## Problem 1. The phase imprinted by one atom

**Lecturer:** An electron of charge $-e$, rest mass $m_0$, speed $v$ and Lorentz factor $\gamma$ travels as $e^{ikz}$, with $k=2\pi/\lambda$ and $\lambda=h/(\gamma m_0v)$. It crosses a spherical atom of electrostatic potential $\varphi(r)$. Our premises are small scattering angles, no spin and no electronic excitation. During the passage the atom stands still and the wave does not spread sideways. We define the scattering factor with the rest mass,

$$f(s)=\frac{m_0e}{2\pi\hbar^2}\int\varphi(r)\,e^{-4\pi i\,\mathbf s\cdot\mathbf r}\,d^3r,\qquad s=\frac{\sin(\theta/2)}{\lambda},\tag{1}$$

where $\theta$ is the full scattering angle. It is real because $\varphi$ is real and even. Express the phase of the transmitted wave through $f$.

### Solution

**Student:** The kinetic energy rises by $e\varphi$. Since $dE/dp=v$, the wave number rises by $e\varphi/\hbar v$ to first order. At the transverse position $\boldsymbol\rho$ the wave is therefore multiplied by

$$\tau=e^{i\chi},\qquad \chi(\boldsymbol\rho)=\frac{e}{\hbar v}\int\varphi\,dz.$$

**Lecturer:** At small angles $\mathbf s$ is a transverse vector, and we let it range over the whole plane. Take the transform pair

$$\tilde\chi(\mathbf s)=\int\chi\,e^{-4\pi i\,\mathbf s\cdot\boldsymbol\rho}\,d^2\rho,\qquad \chi(\boldsymbol\rho)=4\int\tilde\chi\,e^{4\pi i\,\mathbf s\cdot\boldsymbol\rho}\,d^2s.$$

The factor 4 is $(4\pi)^2/(2\pi)^2$. Comparison with (1) gives

$$\tilde\chi(\mathbf s)=\Lambda f(s),\qquad \Lambda=\frac{h}{m_0v}.\tag{2}$$

**Student:** That contains the rest mass. A fast electron should scatter with $\gamma m_0$.

**Lecturer:** It does, because $\Lambda=\gamma\lambda$. The Fraunhofer amplitude of the scattered wave $\tau-1$ and the element of solid angle, with $\theta=2\lambda s$, are

$$F(\mathbf s)=\frac{1}{i\lambda}\int(\tau-1)\,e^{-4\pi i\,\mathbf s\cdot\boldsymbol\rho}\,d^2\rho,\qquad d\Omega=4\lambda^2\,d^2s.\tag{3}$$

With $\tau-1\approx i\chi$ this gives $F=\Lambda f/\lambda=\gamma f$, which has your factor.

## Problem 2. Thermal averages

**Lecturer:** In the Einstein model each atom moves rigidly as an isotropic harmonic oscillator of mass $M$ and frequency $\omega$, independently of the others. At temperature $T$ its displacement $\mathbf u$ has a Gaussian distribution, with the variance per Cartesian component

$$\langle u_x^2\rangle=\frac{\hbar}{2M\omega}\coth\frac{\hbar\omega}{2k_BT}.\tag{4}$$

Find the transforms of $\langle\chi\rangle$, $\langle\chi\rangle^2$ and $\langle\chi^2\rangle$, where the brackets average over $\mathbf u$.

### Solution

**Student:** A displacement along the beam leaves $\chi$ unchanged. A transverse one multiplies its transform by $e^{-4\pi i\,\mathbf s\cdot\mathbf u}$, whose Gaussian average is the Debye–Waller factor

$$\langle e^{-4\pi i\,\mathbf s\cdot\mathbf u}\rangle=e^{-Bs^2},\qquad B=8\pi^2\langle u_x^2\rangle.$$

So $\langle\chi\rangle$ transforms into $\Lambda fe^{-Bs^2}$. A product transforms into 4 times the convolution. I write the two arguments as $\mathbf s_\pm=\mathbf s/2\pm\mathbf s'$, so that they add up to $\mathbf s$:

$$\widetilde{\langle\chi\rangle^2}=4\Lambda^2\int f(s_+)f(s_-)\,e^{-B(s_+^2+s_-^2)}\,d^2s'.\tag{5}$$

I would expect the same for $\langle\chi^2\rangle$. There are two factors $\chi$, so there should be two Debye–Waller factors.

**Lecturer:** Both factors belong to one atom with one displacement. Their phase factors combine before the average is taken, $e^{-4\pi i\,\mathbf s_+\cdot\mathbf u}e^{-4\pi i\,\mathbf s_-\cdot\mathbf u}=e^{-4\pi i\,\mathbf s\cdot\mathbf u}$. A single Debye–Waller factor results, and it depends on the total $\mathbf s$:

$$\widetilde{\langle\chi^2\rangle}=4\Lambda^2e^{-Bs^2}\int f(s_+)f(s_-)\,d^2s'.\tag{6}$$

## Problem 3. Absorption by a real potential

**Lecturer:** Call $\langle\tau\rangle$ the coherent wave. Show that, to second order in the potential, it is the wave transmitted by an absorbing object, and account for the missing intensity.

### Solution

**Student:** I object to the claim itself. The phase is real, so $|\tau|=1$ for every displacement. No electron is absorbed.

**Lecturer:** Each $\tau$ lies on the unit circle, but the mean of different points on that circle lies inside it. Expand $\langle\tau\rangle=1+i\langle\chi\rangle-\tfrac12\langle\chi^2\rangle+\dots$ and use $\ln(1+w)=w-w^2/2+\dots$:

$$\ln\langle\tau\rangle=i\langle\chi\rangle-\tfrac12\Delta+O(\chi^3),\qquad \Delta(\boldsymbol\rho)=\langle\chi^2\rangle-\langle\chi\rangle^2.\tag{7}$$

We adopt the truncation at second order as a further premise. The coherent wave then sees the complex phase $\langle\chi\rangle+i\Delta/2$. Since $\Delta$ is a variance, it is not negative, and the imaginary part cannot amplify the wave.

**Student:** Then where do the electrons go?

**Lecturer:** Write $\tau=\langle\tau\rangle+\delta\tau$. The cross terms average to zero, so

$$\langle|\delta\tau|^2\rangle=1-|\langle\tau\rangle|^2.$$

What the coherent wave loses is carried by the fluctuating wave $\delta\tau$. This is the thermal diffuse scattering, and to second order its local intensity is $\Delta$.

**Student:** You have dropped all higher orders. Can you at least give the sign of the error in that intensity?

**Lecturer:** Draw two independent displacements, with phases $\chi_1$ and $\chi_2$. Then $|\langle\tau\rangle|^2=\langle\cos(\chi_1-\chi_2)\rangle$. The inequality $1-\cos x\le x^2/2$ gives

$$1-|\langle\tau\rangle|^2\le\tfrac12\langle(\chi_1-\chi_2)^2\rangle=\Delta.\tag{8}$$

For a phase object of any strength, the second-order diffuse intensity is an upper bound.

## Problem 4. The absorptive form factor

**Lecturer:** In parallel with (2), define $f'$ by requiring the complex phase to have the transform $\Lambda\,[fe^{-Bs^2}+if']$. The prime is a label and does not denote a derivative. Find $f'(s)$.

### Solution

**Student:** The definition says $\Lambda f'=\tilde\Delta/2$. I subtract (5) from (6) and divide by $2\Lambda$:

$$f'(s)=2\Lambda\int f(s_+)f(s_-)\left[e^{-Bs^2}-e^{-B(s_+^2+s_-^2)}\right]d^2s'.$$

The cross terms cancel in $s_+^2+s_-^2=s^2/2+2s'^2$, which I can write as $s^2+2(s'^2-s^2/4)$. Taking out $e^{-Bs^2}$ leaves

$$\boxed{f'(s)=\frac{2h}{m_0v}\,e^{-Bs^2}\int d^2s'\,f\!\left(\left|\tfrac{\mathbf s}{2}+\mathbf s'\right|\right)f\!\left(\left|\tfrac{\mathbf s}{2}-\mathbf s'\right|\right)\left[1-e^{-2B(s'^2-s^2/4)}\right]}\tag{9}$$

But the elastic term still has to be multiplied by a Debye–Waller factor. Must I do that to $f'$ too?

**Lecturer:** No. With our definition it is already in (9), and a second one would count the average twice. Check two properties. The product $f^2\,d^2s'$ has no dimension, so $f'$ is a length, like $f$. For $B=0$ the bracket vanishes, so an atom at rest gives no diffuse scattering. Cooling does not reach that limit, because (4) tends to $\hbar/2M\omega$ as $T\to0$.

## Problem 5. The optical theorem

**Lecturer:** Calculate the total thermal diffuse cross-section from the scattered intensity, and compare it with $f'(0)$.

### Solution

**Student:** To first order the displaced atom has the amplitude $F=\gamma fe^{-4\pi i\,\mathbf s\cdot\mathbf u}$. The diffuse intensity is the mean intensity minus the coherent one:

$$\frac{d\sigma_{\rm TDS}}{d\Omega}=\langle|F|^2\rangle-|\langle F\rangle|^2=\gamma^2f^2\left(1-e^{-2Bs^2}\right).$$

With the solid angle from (3),

$$\sigma_{\rm TDS}=4\Lambda^2\int f^2\left(1-e^{-2Bs^2}\right)d^2s=2\Lambda f'(0)=\frac{4\pi}{k}\,\gamma f'(0).\tag{10}$$

This has the form of the optical theorem, and that bothers me. The theorem gives the total cross-section. Where is the elastic part?

**Lecturer:** Apply Parseval's theorem to (3), without expanding $\tau$. The coherent, or elastic, cross-section is $\int|\langle\tau\rangle-1|^2d^2\rho$, and the diffuse one is $\int(1-|\langle\tau\rangle|^2)\,d^2\rho$. Their sum is

$$2\int\left(1-\operatorname{Re}\langle\tau\rangle\right)d^2\rho=\frac{4\pi}{k}\operatorname{Im}\langle F(0)\rangle.$$

That is the optical theorem. To second order, $2(1-\operatorname{Re}\langle\tau\rangle)=\langle\chi\rangle^2+\Delta$. The first term integrates to the elastic cross-section, and it arises when the real averaged potential acts twice. The second integrates to $\tilde\Delta(0)=2\Lambda f'(0)$. A calculation that propagates the wave through the averaged potential generates the first term by itself, so $f'$ has to supply the second and no more.

## Problem 6. Gaussian scattering factors

**Lecturer:** Evaluate (9) in closed form for

$$f(s)=\sum_i a_i\,e^{-b_is^2},\qquad b_i>0,$$

and examine the sign of the result.

### Solution

**Student:** I need one integral. Completing the square gives

$$ps_+^2+qs_-^2=(p+q)\left|\mathbf s'+\frac{p-q}{2(p+q)}\,\mathbf s\right|^2+\frac{pq}{p+q}\,s^2,$$

and therefore

$$\int e^{-ps_+^2-qs_-^2}\,d^2s'=\frac{\pi}{p+q}\exp\!\left(-\frac{pq\,s^2}{p+q}\right).$$

The term from (6) has $p=b_i$ and $q=b_j$. The term from (5) has $p=b_i+B$ and $q=b_j+B$. Hence

$$f'(s)=2\pi\Lambda\sum_{i,j}a_ia_j\left[\frac{\exp\!\left(-Bs^2-\frac{b_ib_j\,s^2}{b_i+b_j}\right)}{b_i+b_j}-\frac{\exp\!\left(-\frac{(b_i+B)(b_j+B)\,s^2}{b_i+b_j+2B}\right)}{b_i+b_j+2B}\right].\tag{11}$$

Something looks wrong, though. For a single Gaussian this is

$$f'(s)=\pi\Lambda a^2\left[\frac{e^{-(B+b/2)s^2}}{b}-\frac{e^{-(b+B)s^2/2}}{b+B}\right],$$

which turns negative for $s^2>(2/B)\ln(1+B/b)$. You promised me no amplification.

**Lecturer:** The promise concerned $\Delta(\boldsymbol\rho)$, the loss at a point. The function $f'$ is its Fourier transform divided by $2\Lambda$, and a non-negative function can have negative Fourier components. What follows from $\Delta\ge0$ is $|\tilde\Delta(\mathbf s)|\le\int\Delta\,d^2\rho$, that is,

$$|f'(s)|\le f'(0).\tag{12}$$

## Problem 7. From the atom to the crystal

**Lecturer:** Take a crystal with one atom per primitive cell, $n$ atoms per unit volume and the origin on an atom. Treat it as a stack of thin phase objects, each one lattice period thick, with free propagation between them. Find the complex potential $V+iV'$ seen by the coherent wave, and the rate at which that wave loses flux.

### Solution

**Student:** Atoms in one column overlap in projection. Why should their absorptions simply add?

**Lecturer:** Their displacements are independent, so the average of a product of transmission factors is the product of the averages, and the logarithms (7) add. The wave arriving at a slice is also independent of the displacements within that slice. We may therefore average slice by slice.

Expand $V=\sum_{\mathbf g}V_g\,e^{2\pi i\,\mathbf g\cdot\boldsymbol\rho}$, and $V'$ likewise, over the reciprocal lattice vectors normal to the beam. Comparison with our transform gives $s=g/2$. For these vectors all atoms contribute in phase. In a slice of thickness $t$ the complex phase has the Fourier coefficient $nt\Lambda[fe^{-Bs^2}+if']$. Equate it to $(et/\hbar v)(V_g+iV'_g)$:

$$V_g=\frac{h^2n}{2\pi m_0e}\,f(s)\,e^{-Bs^2},\qquad V'_g=\frac{h^2n}{2\pi m_0e}\,f'(s).\tag{13}$$

**Student:** Then a slice multiplies the local intensity by $\exp(-2eV't/\hbar v)$, while free propagation conserves the flux. The fractional loss per unit length, $1/\ell$, is $2e/\hbar v$ times the mean of $V'$ weighted with the intensity. For a uniform wave,

$$\frac1{\ell_0}=\frac{2eV'_0}{\hbar v}=2n\Lambda f'(0)=n\sigma_{\rm TDS}.\tag{14}$$

I could have written that from (10). What do I gain by knowing $f'$ at nonzero $s$?

**Lecturer:** Superpose two beams of equal amplitude whose transverse wave vectors differ by $2\pi\mathbf g$. When they are in phase or in antiphase at the origin, the intensity is proportional to $1\pm\cos(2\pi\,\mathbf g\cdot\boldsymbol\rho)$. The weighted mean of $V'$ is then $V'_0\pm V'_g$, so

$$\frac1{\ell_\pm}=2n\Lambda\left[f'(0)\pm f'(g/2)\right].\tag{15}$$

The loss depends on where the wave puts its intensity. By (12), neither rate is negative.

## Problem 8. A Debye–Waller factor for a model of gold

**Lecturer:** Take a face-centred cubic lattice of atoms with $M=$ 197 amu and an assumed cube edge $L=$ 4.1 Å, so that $n=4/L^3$. Join nearest neighbours by unstressed central springs of stiffness $\kappa$. Fix $\kappa$ by the room-temperature shear constant of gold, $C_{44}=$ 42 GPa, a compiled value listed by Blaschke. Define $\omega$ as the frequency of one atom whose neighbours are held fixed, and find $B$ at 293 K.

### Solution

**Student:** The twelve bonds have length $L/\sqrt2$ and point along the face diagonals. A shear $u_x=\epsilon y$ changes the lengths of the four bonds in the $xy$ plane by $\pm\epsilon L/(2\sqrt2)$. The other eight keep their lengths to first order. Each bond is shared by two atoms, so the energy per atom is $\kappa\epsilon^2L^2/8$. Multiplying by $n$ and equating to $C_{44}\epsilon^2/2$ gives $\kappa=C_{44}L=$ 17.2 N/m.

Now I move one atom along $x$. Eight bonds have a squared direction cosine of $1/2$ with that axis and four have zero, so $M\omega^2=4\kappa$. Then $\hbar\omega=$ 9.55 meV, and (4) gives

$\sqrt{\langle u_x^2\rangle}=$ 0.0771 Å and $B=$ 0.469 Å².

But one elastic constant and an assumed cube edge do not make this the $B$ of gold.

**Lecturer:** Agreed. It is the $B$ of the model we have defined, and all the numbers that follow belong to that model.

## Problem 9. Fitting the Gaussians

**Lecturer:** Represent the atom by a nucleus with $Z=$ 79 and the screened potential $\varphi=Ze\,e^{-r/R}/(4\pi\varepsilon_0r)$, with an assumed screening length $R=$ 0.15 Å. Fit its scattering factor with six Gaussians of assumed exponents $b_i=4^{i-1}b_1$, where $b_1=$ 0.01 Å². Test the fit on $f'(0)$ for electrons accelerated through 200 kV.

### Solution

**Student:** With the Bohr radius $a_{\rm B}=4\pi\varepsilon_0\hbar^2/m_0e^2$, the integral (1) gives

$$f(s)=\frac{A}{s^2+s_0^2},\qquad A=\frac{Z}{8\pi^2a_{\rm B}},\qquad s_0=\frac1{4\pi R}.$$

Here $A=$ 1.89 Å⁻¹ and $s_0=$ 0.531 Å⁻¹. I minimise the squared deviation of the fit, integrated over the plane. With $x=s^2$ the measure is $d^2s=\pi\,dx$. Setting the derivative with respect to each $a_i$ to zero gives the linear equations

$$\sum_j\frac{a_j}{b_i+b_j}=A\int_0^\infty\frac{e^{-b_ix}}{x+s_0^2}\,dx=A\,e^{b_is_0^2}E_1(b_is_0^2),$$

where $E_1(z)=\int_z^\infty e^{-y}\,dy/y$. Their solution is:

| $i$ | $b_i$ (Å²) | $a_i$ (Å) |
|---|---|---|
| 1 | 0.01 | 0.05153 |
| 2 | 0.04 | 0.06764 |
| 3 | 0.16 | 0.4404 |
| 4 | 0.64 | 1.361 |
| 5 | 2.56 | 3.291 |
| 6 | 10.24 | 1.552 |

I distrust this fit. Gaussians fall faster than $1/s^2$, and the thermal weight $1-e^{-2Bs^2}$ is greatest at large $s$, just where the fit must fail.

**Lecturer:** Then evaluate (9) at $s=0$ with the unfitted function. One integration by parts gives

$$f'(0)=2\pi\Lambda A^2\int_0^\infty\frac{1-e^{-2Bx}}{(x+s_0^2)^2}\,dx=4\pi\Lambda A^2B\,e^{2Bs_0^2}E_1(2Bs_0^2).$$

For the accelerating voltage $U$ we have $\gamma=1+eU/m_0c^2=$ 1.391 and $v/c=\sqrt{1-\gamma^{-2}}=$ 0.6953, so $\Lambda=$ 0.03490 Å. The unfitted atom gives $f'(0)=$ 0.9596 Å, and the Gaussian sum (11) gives 0.9573 Å. They agree within 1 percent, and that difference includes the missing tail.

## Problem 10. Absorption in the gold model

**Lecturer:** With these Gaussians, at the same voltage and temperature, find the complex potential for the reflections 111, 220 and 400, each for a beam normal to its $\mathbf g$. Then find the diffuse cross-section and the loss lengths, using 220 for the standing waves.

### Solution

**Student:** For Miller indices $(h_1h_2h_3)$ we have $s=\sqrt{h_1^2+h_2^2+h_3^2}/2L$. Equations (11) and (13) give:

| Reflection | $s$ (Å⁻¹) | $fe^{-Bs^2}$ (Å) | $f'$ (Å) | $V_g$ (V) | $V'_g$ (V) |
|---|---|---|---|---|---|
| 000 | 0 | 6.76 | 0.957 | 18.8 | 2.66 |
| 111 | 0.211 | 5.68 | 0.912 | 15.8 | 2.53 |
| 220 | 0.345 | 4.44 | 0.841 | 12.3 | 2.34 |
| 400 | 0.488 | 3.25 | 0.742 | 9.04 | 2.06 |

Over these reflections the absorptive factor falls more slowly than the elastic one: $V'_g/V_g$ rises from 0.142 at 000 to 0.228 at 400.

From (10), $\sigma_{\rm TDS}=$ 0.0668 Å², and (14) gives $\ell_0=$ 25.8 nm. For the 220 standing waves, (15) gives $\ell_+=$ 13.7 nm and $\ell_-=$ 213 nm. The wave with its maxima on the atomic planes loses flux faster than a uniform wave, and the wave with its nodes there loses it more slowly.

The plot below shows the absorptive factor (11) and the elastic factor $fe^{-Bs^2}$ of our model at 293 K, each divided by its value at $s=0$, with the three reflections marked. The absorptive curve is the broader one, and at 220 it still stands at 0.88, against 0.66 for the elastic curve. By (14) and (15), $\ell_0/\ell_\pm=1\pm f'(g/2)/f'(0)$, so a height this close to one explains why the wave with its nodes on the atomic planes loses so little.

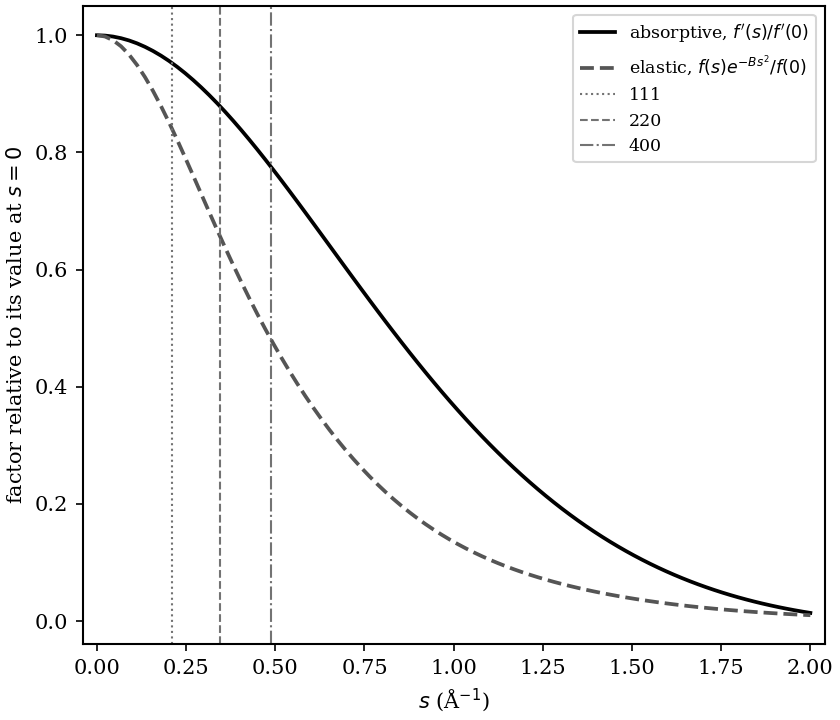

I have one objection left. We expanded in the phase, and this nucleus is highly charged. Is $\Delta$ small?

**Lecturer:** Evaluate it at the mean position of the atom. The inverse transform of $\tilde\Delta=2\Lambda f'$ gives $\Delta(0)=8\Lambda\int f'\,d^2s=$ 0.788, which is not small compared with one. To compare it with the unexpanded loss, invert (2) for the Gaussians:

$$\chi(\boldsymbol\rho)=4\pi\Lambda\sum_i\frac{a_i}{b_i}\,e^{-4\pi^2\rho^2/b_i}.$$

Averaging $e^{i\chi}$ numerically over the displacements gives $1-|\langle\tau\rangle|^2=$ 0.467 at the same point. This lies below $\Delta(0)$, as (8) requires.

**Student:** So the absorptive potentials and loss lengths are the second-order values of the model. And since (8) holds at every $\boldsymbol\rho$, I can integrate it over the plane: the cross-section $2\Lambda f'(0)=$ 0.0668 Å² is an upper bound on the thermal diffuse cross-section of this model atom, treated as a phase object to all orders.